The authors calculate the levels of an electron held above liquid helium by its image charge, with the surface taken as an impenetrable wall. The attraction is $V=-Ze^2/(4\pi\varepsilon_0 z)$, and $Z$ is smaller for $^3$He than for $^4$He. From the figure they conclude that the binding energy is proportional to $Z^2$.

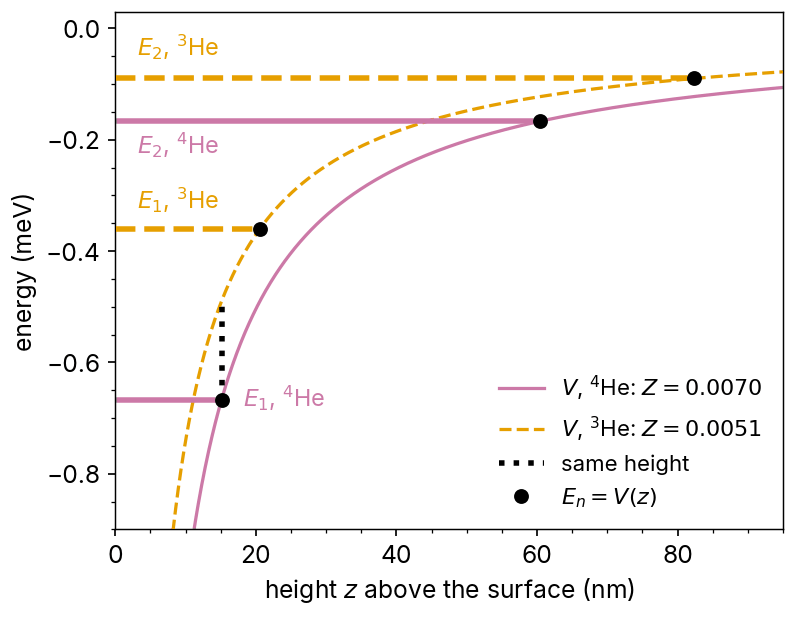

The figure does show how a square could arise. Start at the black dot that ends $E_1$ of $^4$He and climb the dotted line. The height is fixed, only $Z$ changes, and the energy goes from $-0.67$ to $-0.49$ meV, a factor of 0.73. Now follow the dashed curve outward to the dot that ends $E_1$ of $^3$He. Read its energy and divide by $-0.49$ meV: the same factor returns, this time because the state reaches farther out.

But this is one comparison between two values of $Z$, and the $n=2$ levels add no third. A straight line in $Z$ also passes through both ground-state binding energies. It reaches zero near $Z=0.003$, so weaker attraction would bind nothing, whereas a square law binds for every positive $Z$. A level calculated at $Z=0.0035$ would separate the two: the square gives a binding energy of 0.17 meV, the line about 0.1 meV.

For a conclusion about all $Z$, the authors need a scaling argument. Stretch a state's heights by a factor $s$. Its kinetic energy changes as $1/s^2$, its potential energy as $Z/s$. With $s\propto 1/Z$, both change as $Z^2$, so the same wave function, stretched, solves the new problem, and every level follows the square.

The argument should state its condition: the wall and the $1/z$ attraction bring no length of their own. A real surface, which the electron penetrates slightly, does bring one, so the exact square belongs to the model.